# Three vias, three masks: break-even rate of EUV against ArF immersion

I want the throughput at which one EUV exposure costs the same per wafer as ArF immersion triple patterning of a via layer. The smallest layout that forces three ArF passes is a triangle of vias, so I start there.

## Conventions

- $H_1, H_2$: cost per hour of running the EUV and the ArF tool, in cost units u per hour, both positive.
- $R_1, R_2$: wafers per hour through one exposure pass, both positive.
- $S_1, S_2$: all other cost of one pass per wafer, in u, both non-negative.
- Each tool is charged for its exposure hours alone. Both routes deliver the same number of good wafers, without rework, and all ArF passes cost the same.

## The triangle fixes the number of passes

I put three vias at the corners of an equilateral triangle of side 60 nm. Two vias may share a mask if their centre spacing is at least $d$. I assume $d$ = 80 nm for ArF and $d$ = 40 nm for EUV. Copies of the triangle repeat over the wafer, with vias of different copies at least the ArF limit apart, so one triangle decides the mask count.

For EUV the side exceeds the limit, and one mask holds all three vias. For ArF every pair conflicts. With $q$ masks, the first via has $q$ choices, the second $q-1$ and the third $q-2$, which gives

$$P(q)=q(q-1)(q-2)$$

allowed assignments. Since $P(1)=P(2)=0$ and $P(3)=6$, ArF needs exactly three masks. I use one exposure pass per mask, so $N=3$.

## Solving the three-pass model

A pass at rate $R_2$ occupies the ArF tool for $1/R_2$ hours per wafer. It therefore costs

$$c=\frac{H_2}{R_2}+S_2 .$$

The two routes cost

$$C_{\rm ArF}=c+c+c=3c,\qquad C_{\rm EUV}=\frac{H_1}{R_1}+S_1 .$$

Setting them equal leaves $H_1/R_1=3c-S_1$. If the right side is positive, the break-even rate is

$$R_1^*=\frac{H_1}{3\left(H_2/R_2+S_2\right)-S_1}.$$

For numbers I assume these model parameters:

| Quantity | EUV | ArF |
|---|---:|---:|
| Tool cost $H$ (u per hour) | 3000 | 1200 |
| Other pass cost $S$ (u per wafer) | 22 | 14 |
| Rate $R$ (wafers per hour) | to be found | 240 |

One ArF pass then costs $c$ = 19 u, and three cost 57 u. After subtracting $S_1$, I have 35 u per wafer left to spend on EUV tool time. The break-even rate is **85.7 wafers per hour**, or 42 s of tool time per wafer.

## Comparison with the general statement

For $N$ equal passes the sum of pass costs is $Nc$. I define the allowance for EUV tool time as

$$G_N=N\left(\frac{H_2}{R_2}+S_2\right)-S_1 .$$

The same balance, $H_1/R_1=G_N$, gives

$$\boxed{R_1^*=\frac{H_1}{N\left(H_2/R_2+S_2\right)-S_1}\qquad (G_N>0)}$$

At $N=3$ this is the triangle's result, term by term.

Removing vias from the triangle tests the other cases. Two vias at the same spacing need two ArF masks, and a single via needs one. I keep all cost parameters fixed:

| Vias in the cluster | $N$ | $G_N$ (u per wafer) | Break-even rate (wafers per hour) |
|---|---:|---:|---:|
| triangle | 3 | 35 | 85.7 |
| pair | 2 | 16 | 188 |
| single | 1 | −3 | none |

In the last row $S_1$ alone exceeds the whole ArF cost, so no EUV rate can restore the balance. A finite break-even rate requires $N>S_1/c$, which is 1.16 here. Two passes meet this condition and one does not.

The EUV cost per wafer falls with $R_1$, whereas the ArF costs for one, two and three passes are flat lines, all drawn with the cost parameters and $R_2$ assumed above. The EUV curve crosses the three-pass line at 85.7 wafers per hour and the two-pass line at 188, but it stays above the one-pass line throughout.

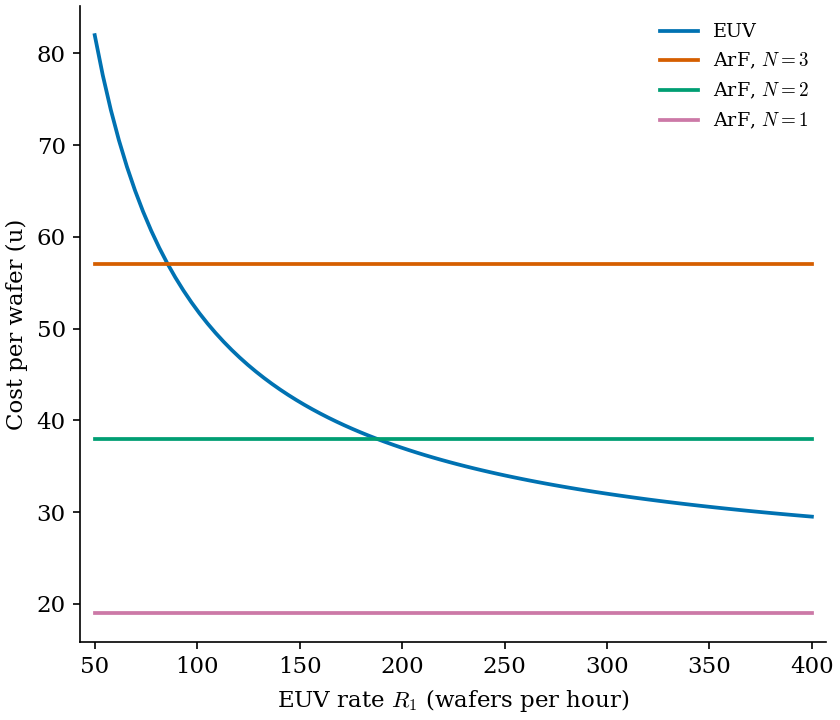

## Which side of break-even is cheaper?

The saving per wafer from choosing EUV is

$$D(R_1)=Nc-S_1-\frac{H_1}{R_1}=G_N-\frac{H_1}{R_1},\qquad \frac{dD}{dR_1}=\frac{H_1}{R_1^2}>0 .$$

The saving rises with $R_1$ and tends to $G_N$ as $R_1\to\infty$. This settles both cases:

- If $G_N>0$, EUV is cheaper above $R_1^*$ and dearer below it.
- If $G_N\le 0$, then $D<0$ at every finite rate. For $G_N=0$ the costs meet only in the limit of infinite rate.

As a check on the triangle, I assume an EUV rate of 120 wafers per hour. The EUV route costs 47 u per wafer against 57 u for ArF, a saving of 10 u. The saving is positive, as it must be above the break-even rate.